# Reversible scaling through melting: a wrong vacancy free energy in a model of Ni, and its repair

**The first calculation in these notes is wrong.** In it I scan two cells through melting and back, average the forward and backward works as though the path were reversible, and arrive at a false vacancy formation free energy.

## Conventions and model

The nuclei are classical, with kinetic energy $K$ and a potential energy $U$ that does not depend on temperature; $k$ is Boltzmann's constant. The scaled system has the Hamiltonian $H=K+\lambda U$, is held at the temperature $T_0$, and is subject to the pressure $\lambda p$, where $p$ is the physical pressure. I write $Y=U+pV$, with $V$ the volume, and $E(\lambda)$ for the equilibrium mean of $Y$ in the scaled system. For a cell of $n$ atoms the reversible scaling formula, which I derive with its conditions further down, gives the Gibbs free energy at $T=T_0/\lambda$:

$$G(T)=\frac{G(T_0)+W(\lambda)}{\lambda}+\frac32\,nkT\ln\lambda,\qquad W(\lambda)=\int_1^\lambda E(\lambda')\,d\lambda'. \tag{1}$$

Heating corresponds to lowering $\lambda$.

The perfect cell P has $N$ atoms on $N$ fcc sites. The defect cell D has $N-1$ atoms, with one specified site empty. The vacancy formation free energy is $g_v=G_D-\frac{N-1}{N}G_P$. The logarithmic terms of Eq. (1) cancel in this combination, which leaves

$$g_v(T)=\frac{1}{\lambda}\left[g_v(T_0)+W_D(\lambda)-\frac{N-1}{N}\,W_P(\lambda)\right]. \tag{2}$$

I take $N$ = 500, $p=0$ and $T_0$ = 500 K. I want $g_v$ at $T_*$ = 1600 K, that is, at $\lambda_*$ = 0.3125.

**Crystal.** The model crystal has three classical oscillators per atom with a Debye spectrum, and the static lattice is the zero of energy. Averaging $3kT\ln(\hbar\omega/kT)$ over that spectrum gives the free energy per atom

$$g_c(T)=3kT\left[\ln\frac{\Theta}{T}-\frac13\right].$$

For $\Theta$ I use the compiled Debye temperature of Ni, 450 K (listed by Wikipedia). The other parameters are assumed, so the results below are the model's and not those of real Ni.

**Liquid.** Its free energy per atom is $g_l=g_c+L(1-T/T_m)$, with an assumed latent heat $L$ = 0.18 eV and an assumed melting temperature $T_m$ = 1700 K. A molten cell of $n$ atoms has the free energy $ng_l$, with no vacancy term.

**Vacancy.** The crystalline cells have $G_P=Ng_c$ and $G_D=(N-1)g_c+g_v$, with

$$g_v(T)=e_v-s_vT-\tfrac12cT^2. \tag{3}$$

I assume $e_v$ = 1.5 eV, $s_v/k$ = 2 and an anharmonic coefficient $c$ = 10⁻⁷ eV/K². The scan is handed the reference value $g_v(T_0)$ = 1.401 eV and has to reproduce Eq. (3) at $T_*$.

**Integrands.** The enthalpy is $G-T\,\partial G/\partial T$. Subtracting the kinetic part $\frac32nkT$ and putting $T=T_0/\lambda$ gives, for the crystalline cells,

$$E_P=\frac{3NkT_0}{2\lambda},\qquad E_D=\frac{3(N-1)kT_0}{2\lambda}+h_v(\lambda),\qquad h_v=e_v+\frac{cT_0^2}{2\lambda^2}. \tag{4}$$

In the molten cells the mean of $Y$ lies higher by

$$B_P=NL,\qquad B_D=(N-1)L-h_v(\lambda). \tag{5}$$

**Switching.** I assume that on heating a cell stays crystalline up to a temperature $T^+$, and that on cooling it stays liquid down to $T^-$. There it freezes into the crystal it started from, cell D with its one vacancy. The assumed values are $T_P^+$ = 2100 K and $T_P^-$ = 1200 K for cell P, and $T_D^+$ = 2000 K and $T_D^-$ = 1180 K for cell D. They are taken to be independent of the scan duration and of $N$. I write $\lambda^\pm=T_0/T^\pm$ and $\lambda_m=T_0/T_m$.

Within one phase the mean of $Y$ follows its equilibrium value with a relaxation time $\tau$. Each leg of a scan lasts a time $t_s$.

## The wrong attempt

**Line 1.** To get the whole temperature range from one round trip, I scan each cell from $T_0$ up to $T_{\max}$ = 2400 K and back. I go slowly enough to put $\tau/t_s\to0$. With $\bar Y$ the mean of $Y$ recorded along a leg, the partial works between $1$ and $\lambda$ are

$$W_{\rm fw}(\lambda)=\int_1^\lambda\bar Y_{\rm fw}\,d\lambda',\qquad W_{\rm bw}(\lambda)=\int_\lambda^1\bar Y_{\rm bw}\,d\lambda'.$$

**Line 2 (wrong).** Because the scan is slow, I declare the dissipation equal in the two directions and identify the crystal's $W$ with

$$W_{\rm est}=\tfrac12\left(W_{\rm fw}-W_{\rm bw}\right).$$

**Line 3.** At $\lambda_*$ the two round trips give these works, whose closed forms are Eqs. (8) and (9) below:

| Cell | $W_{\rm fw}$ (eV) | $W_{\rm bw}$ (eV) | $W_{\rm est}$ (eV) |
|---|---|---|---|
| P | -37.587 | 46.962 | -42.275 |
| D | -38.571 | 48.384 | -43.477 |

**Line 4.** I insert the last column in Eq. (2).

**Wrong result:** $g_v(T_*)$ = 0.365 eV.

## The symptom

**The round trip does not close.** On a reversible path the backward leg retraces the forward one, so the closure

$$A(\lambda)=W_{\rm fw}(\lambda)+W_{\rm bw}(\lambda)$$

vanishes. The table gives $A_P$ = 9.38 eV and $A_D$ = 9.81 eV. Relaxation lag cannot account for this, because I have already taken $\tau/t_s\to0$. As derived below, the closure caused by lag falls as $1/t_s$. The present closure is set by the switching temperatures, and with these fixed it survives any slowing of the scan.

The integrands show where it comes from. At $\lambda_*$ the backward record of cell P lies above the forward record by $NL$ = 90 eV, the full latent heat of the cell. At the same $\lambda$ the two legs are in different phases.

**The curve has a step.** Repeating Line 4 at other temperatures, I find that the estimate falls by 0.754 eV between 1180 K and 1200 K. Over that interval Eq. (3) falls by 0.0058 eV. The edges of the step are the two freezing temperatures, which do not occur in the free energy of either crystal.

**The answer depends on the cell size.** With $N$ = 864 and the same switching temperatures, Lines 1 to 4 give -0.375 eV, a negative formation free energy. Equation (3) contains no $N$.

## The faulty line

The fault is in Line 2, and its cause is the turning point chosen in Line 1. With $W$ the reversible work of the crystal, I define the excess works

$$Q_{\rm fw}=W_{\rm fw}-W,\qquad Q_{\rm bw}=W_{\rm bw}+W. \tag{6}$$

These definitions give

$$W_{\rm est}=W+\tfrac12\left(Q_{\rm fw}-Q_{\rm bw}\right),\qquad A=Q_{\rm fw}+Q_{\rm bw}. \tag{7}$$

Line 2 therefore amounts to the claim $Q_{\rm fw}=Q_{\rm bw}$, which I can check in the model.

Since $T_*$ is below both $T^+$, each forward leg is crystalline all the way to $\lambda_*$. Hence $Q_{\rm fw}=0$, and integrating Eq. (4) gives $W_{\rm fw}=W$ with

$$\begin{aligned}W_P&=\tfrac32NkT_0\ln\lambda,\\ W_D&=\tfrac32(N-1)kT_0\ln\lambda+e_v(\lambda-1)+\tfrac12cT_0^2\left(1-\frac1\lambda\right).\end{aligned} \tag{8}$$

The backward leg reaches $\lambda_*$ as a supercooled liquid and stays liquid until $\lambda^-$. On that stretch its integrand is too high by $B$. For $\lambda^+<\lambda<\lambda^-$ this gives $W_{\rm bw}=-W+Q_{\rm bw}$, with $Q_{\rm bw}=\int_\lambda^{\lambda^-}B\,d\lambda'$, or

$$\begin{aligned}Q_{{\rm bw},P}&=NL\,(\lambda_P^--\lambda),\\ Q_{{\rm bw},D}&=\left[(N-1)L-e_v\right](\lambda_D^--\lambda)-\tfrac12cT_0^2\left(\frac1\lambda-\frac1{\lambda_D^-}\right).\end{aligned} \tag{9}$$

The whole closure belongs to one leg, and Eq. (7) gives $W_{\rm est}-W=-A/2$. The averaging has carried half of the backward leg's error into a forward result that was correct. The integral $\int B\,d\lambda'$ rests on a second branch with an energy gap and a delayed return, so it holds as well for a change of crystal structure with those two properties.

Reading the works at the far end of the scan does not restore the cancellation. There the reversible path follows the crystal to $\lambda_m$, where $g_c=g_l$, and the liquid beyond it. Measured against that path, cell P has

$$Q_{\rm fw}=NL\,(\lambda_m-\lambda_P^+),\qquad Q_{\rm bw}=NL\,(\lambda_P^--\lambda_m),$$

which are 5.04 eV and 11.0 eV. The first comes from superheating and the second from supercooling. Their equality would require $1/T_P^++1/T_P^-=2/T_m$, which the assumed temperatures do not satisfy. The resulting error in the liquid's free energy per atom at $T_{\max}$ is

$$\delta g_l=\frac{LT_{\max}}{2}\left(\frac{2}{T_m}-\frac1{T_P^+}-\frac1{T_P^-}\right),$$

or −28.7 meV.

## The mended derivation

### The scaling identity on a fixed region

I fix a region $\Omega$ of atomic positions and volumes, the same at every temperature and every $\lambda$. For a crystalline cell it consists of the configurations of that crystal, including all permutations of the atoms. The isothermal–isobaric partition function restricted to $\Omega$ is

$$\Delta(T,p)=\frac{1}{n!\,\Lambda(T)^{3n}V_0}\int_\Omega dV\,d^{3n}r\;e^{-(U+pV)/kT},\qquad G=-kT\ln\Delta.$$

Here $\Lambda(T)=h/\sqrt{2\pi mkT}$ is the thermal wavelength for the atomic mass $m$, and $V_0$ is a constant unit of volume.

The scaled system at $T_0$, under an applied pressure $p_\lambda$, has the weight $\exp[-(\lambda U+p_\lambda V)/kT_0]$. This equals the physical weight for every configuration if

$$T=T_0/\lambda,\qquad p_\lambda=\lambda p.$$

An applied pressure left at $p$ would instead describe the physical system at $p/\lambda$.

With the two weights matched, the partition functions differ by their momentum factors. Since $\Lambda(T)/\Lambda(T_0)=\lambda^{1/2}$, the scaled system has $\Delta_\lambda=\lambda^{3n/2}\Delta(T,p)$. Its free energy is

$$G_\lambda=-kT_0\ln\Delta_\lambda=\lambda\,G(T)-\tfrac32nkT_0\ln\lambda. \tag{10}$$

Because $\Omega$ does not depend on $\lambda$, I can differentiate under the integral:

$$\frac{dG_\lambda}{d\lambda}=\langle U+pV\rangle_{\lambda,\Omega}=E(\lambda).$$

At $\lambda=1$ the scaled system is the physical one at $T_0$, so $G_\lambda=G(T_0)+W(\lambda)$. Inserting this in Eq. (10) and dividing by $\lambda$ gives Eq. (1). At fixed volume the volume integral and the term $pV$ drop out, and the same steps give the Helmholtz free energy

$$F(T)=\frac{F(T_0)}{\lambda}+\frac32\,nkT\ln\lambda+\frac1\lambda\int_1^\lambda\langle U\rangle_{\lambda'}\,d\lambda'.$$

As a check on the logarithmic term, Eq. (1) with $W_P$ from Eq. (8) gives −0.6626 eV per atom for the perfect crystal at $T_*$. Direct evaluation of $g_c(T_*)$ gives −0.6626 eV.

The derivation requires $E$ to be the equilibrium mean over one and the same $\Omega$ along the whole path. If $\Omega$ is the crystal, my backward leg lay outside it. If I enlarge $\Omega$ to include the liquid, that leg was out of equilibrium: at $T_*$ the equilibrium weight of liquid relative to crystal in cell P is $\exp[-NL(1-T_*/T_m)/kT_*]$ = 2.1 × 10⁻¹⁷. Neither choice justifies Line 2.

### When the dissipation cancels

Suppose the cell stays in $\Omega$ and responds linearly to the driving, so that

$$\bar Y=E(\lambda)+\zeta(\lambda)\,\dot\lambda,$$

with a friction coefficient $\zeta$ that is independent of the direction of the scan. Let both legs run at the same constant speed $|\dot\lambda|=(1-\lambda_*)/t_s$. Reversing the scan changes the signs of both $\dot\lambda$ and $d\lambda$, and so

$$Q_{\rm fw}=Q_{\rm bw}=|\dot\lambda|\int_{\lambda_*}^1\zeta\,d\lambda.$$

By Eq. (7), $W_{\rm est}=W$ to first order in the speed, and the closure is proportional to $1/t_s$. The gap $B$ is not proportional to $\dot\lambda$, which is why this argument does not cover it.

To find the remainder I use the model's relaxation law, which I take to be $\tau\,d\bar Y/dt=-(\bar Y-E)$. For a leg that starts in equilibrium its solution is

$$\bar Y(t)-E(\lambda(t))=-\int_0^t e^{-(t-t')/\tau}\,\frac{dE}{dt'}\,dt'.$$

I integrate this over each leg and exchange the order of integration. With $\epsilon=|\dot\lambda|\tau$ and $E'=dE/d\lambda$,

$$\begin{aligned}Q_{\rm fw}&=-\epsilon\int_{\lambda_*}^1E'(x)\left[1-e^{-(x-\lambda_*)/\epsilon}\right]dx,\\ Q_{\rm bw}&=-\epsilon\int_{\lambda_*}^1E'(x)\left[1-e^{-(1-x)/\epsilon}\right]dx.\end{aligned}$$

For small $\epsilon$ each exponential picks out the end of its own leg:

$$\begin{aligned}Q_{\rm fw}&=\epsilon\left[E(\lambda_*)-E(1)\right]+\epsilon^2E'(\lambda_*)+O(\epsilon^3),\\ Q_{\rm bw}&=\epsilon\left[E(\lambda_*)-E(1)\right]+\epsilon^2E'(1)+O(\epsilon^3).\end{aligned}$$

The first-order terms agree and correspond to $\zeta=-\tau E'$. To leading order, the closure and the error of the average are

$$A=2\epsilon\left[E(\lambda_*)-E(1)\right],\qquad W_{\rm est}-W=\tfrac12\epsilon^2\left[E'(\lambda_*)-E'(1)\right]. \tag{11}$$

### The repaired scan

I turn around at $T_*$, which is below both $T^+$, and equilibrate there before starting back. Both cells then stay crystalline on both legs. Inserting Eq. (8) in Eq. (2) cancels the bulk terms and leaves

$$g_v(T)=\frac1\lambda\left[g_v(T_0)+e_v(\lambda-1)+\tfrac12cT_0^2\left(1-\frac1\lambda\right)\right]=e_v-s_vT-\tfrac12cT^2,$$

which is Eq. (3).

**Correct result for the model:** $g_v(T_*)$ = 1.096 eV.

For a scan of finite duration I take $t_s$ = 100 ps and assume $\tau$ = 0.1 ps in both cells, so that $\epsilon$ = 6.87 × 10⁻⁴. By Eq. (11) the closure of cell P is $3Nk(T_*-T_0)\,\epsilon$ = 0.098 eV, and to this order it halves when $t_s$ is doubled.

The relaxation law is linear and $\tau$ is common to the two cells. The error in $g_v$ therefore follows from Eq. (11) with $h_v$ in place of $E$, divided by $\lambda_*$:

$$\delta g_v^{\rm lag}=-\frac{\epsilon^2cT_0^2}{2\lambda_*}\left(\frac1{\lambda_*^3}-1\right),$$

which is −6.0 × 10⁻⁷ eV.

The repaired result rests on classical nuclei, a temperature-independent $U$, an applied pressure $\lambda p$, and a cell that remains in equilibrium within one region $\Omega$. At finite $t_s$, the lag estimates of Eq. (11) assume the model's linear relaxation law, small $\epsilon$, and two legs that start in equilibrium and run at the same constant speed.

## The size of the error

In the wrong attempt each cell's free energy is off by $-Q_{\rm bw}/(2\lambda)$. I insert Eq. (9), use $\lambda^-/\lambda=T/T^-$, and write $(x)_+=\max(x,0)$ to include temperatures at which a cell has already refrozen. For $T_0\le T<\min(T_P^+,T_D^+)$ the error in the formation free energy is

$$\delta g_v=\frac{(N-1)L}{2}\left(\frac{T}{T_P^-}-1\right)_+-\frac12\left(\frac{T}{T_D^-}-1\right)_+\left[(N-1)L-e_v-\tfrac12cTT_D^-\right]. \tag{12}$$

| $T$ (K) | Correct $g_v$ (eV) | Wrong $g_v$ (eV) | Error (eV) |
|---|---|---|---|
| 1000 | 1.278 | 1.278 | 0 |
| 1190 | 1.224 | 0.850 | -0.374 |
| 1400 | 1.161 | 0.420 | -0.741 |
| 1600 | 1.096 | 0.365 | -0.731 |

Every temperature in the table is below $T_m$. The error begins at the lower freezing temperature, so discarding the part of the curve above the melting point does not remove it.

A steep drop between the two freezing temperatures, 1180 K and 1200 K, separates the wrong $g_v$ from the correct one, with which it coincides at lower temperatures. The plot shows Eq. (3) from $T_0$ to $T_m$, alone and with the error of Eq. (12) added for $N$ = 500 and $N$ = 864 at the same switching temperatures. The drop is deeper for the larger cell, where it carries the estimate below zero.

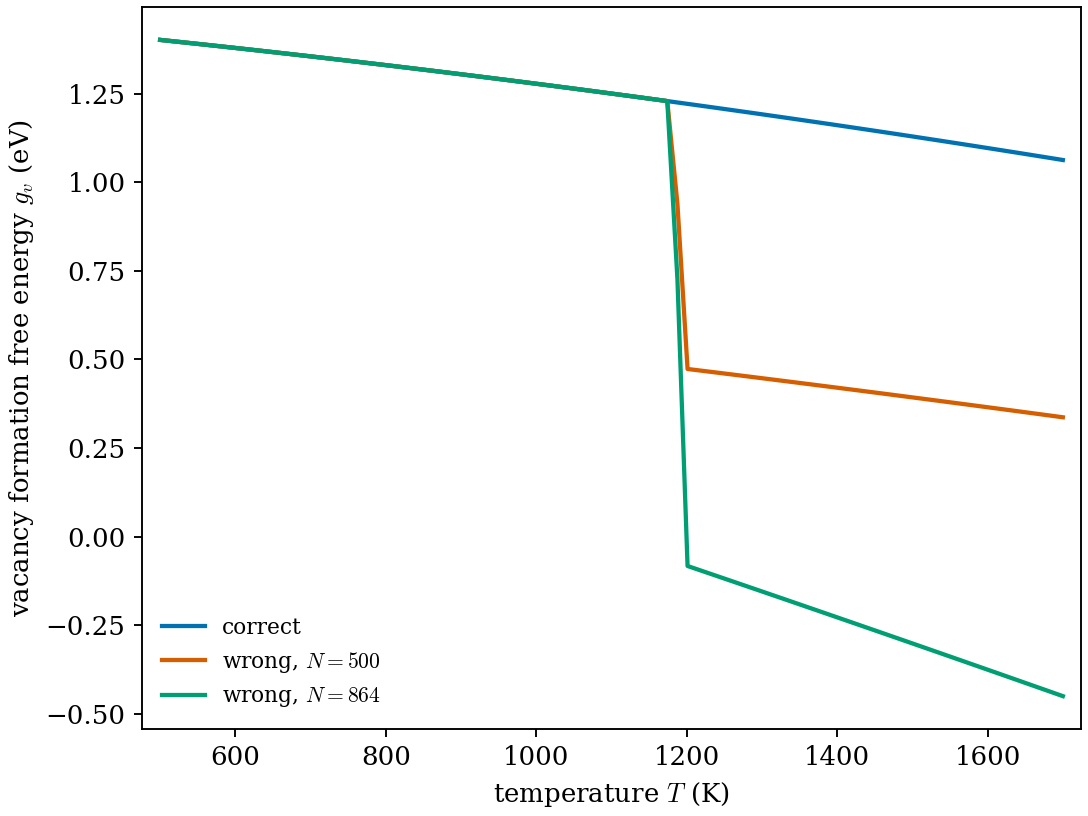

Above both freezing temperatures Eq. (12) separates into two terms:

$$\delta g_v=\frac{(N-1)LT}{2}\left(\frac1{T_P^-}-\frac1{T_D^-}\right)+\frac12\left(\frac{T}{T_D^-}-1\right)\left(e_v+\tfrac12cTT_D^-\right). \tag{13}$$

The first term is bulk latent heat that fails to cancel because the cells freeze at different temperatures. It is proportional to $N-1$, which explains the dependence on cell size, and at $T_*$ it is -1.015 eV. The second term arises because the vacancy enthalpy is missing from the liquid stretch of the backward leg. It is independent of $N$ and equals 0.284 eV.

The sensitivity to the freezing temperature of the defect cell is

$$\frac{\partial\,\delta g_v}{\partial T_D^-}=\frac T2\left[\frac{(N-1)L-e_v}{(T_D^-)^2}-\frac c2\right],$$

or 50.7 meV per kelvin at $T_*$. Matching the two freezing temperatures would not cure the estimate. If both cells froze at 1200 K, the first term of Eq. (13) would vanish and the second would leave $g_v$ too high by 0.266 eV.

With the assumed switching temperatures, the scan through melting gives 0.365 eV in place of 1.096 eV at 1600 K, too low by 0.731 eV or 67%. The site fraction of dilute, non-interacting vacancies is $\exp(-g_v/kT)$, which in the model is 3.5 × 10⁻⁴ at $T_*$. The wrong free energy makes this Boltzmann factor too large by a factor of 200.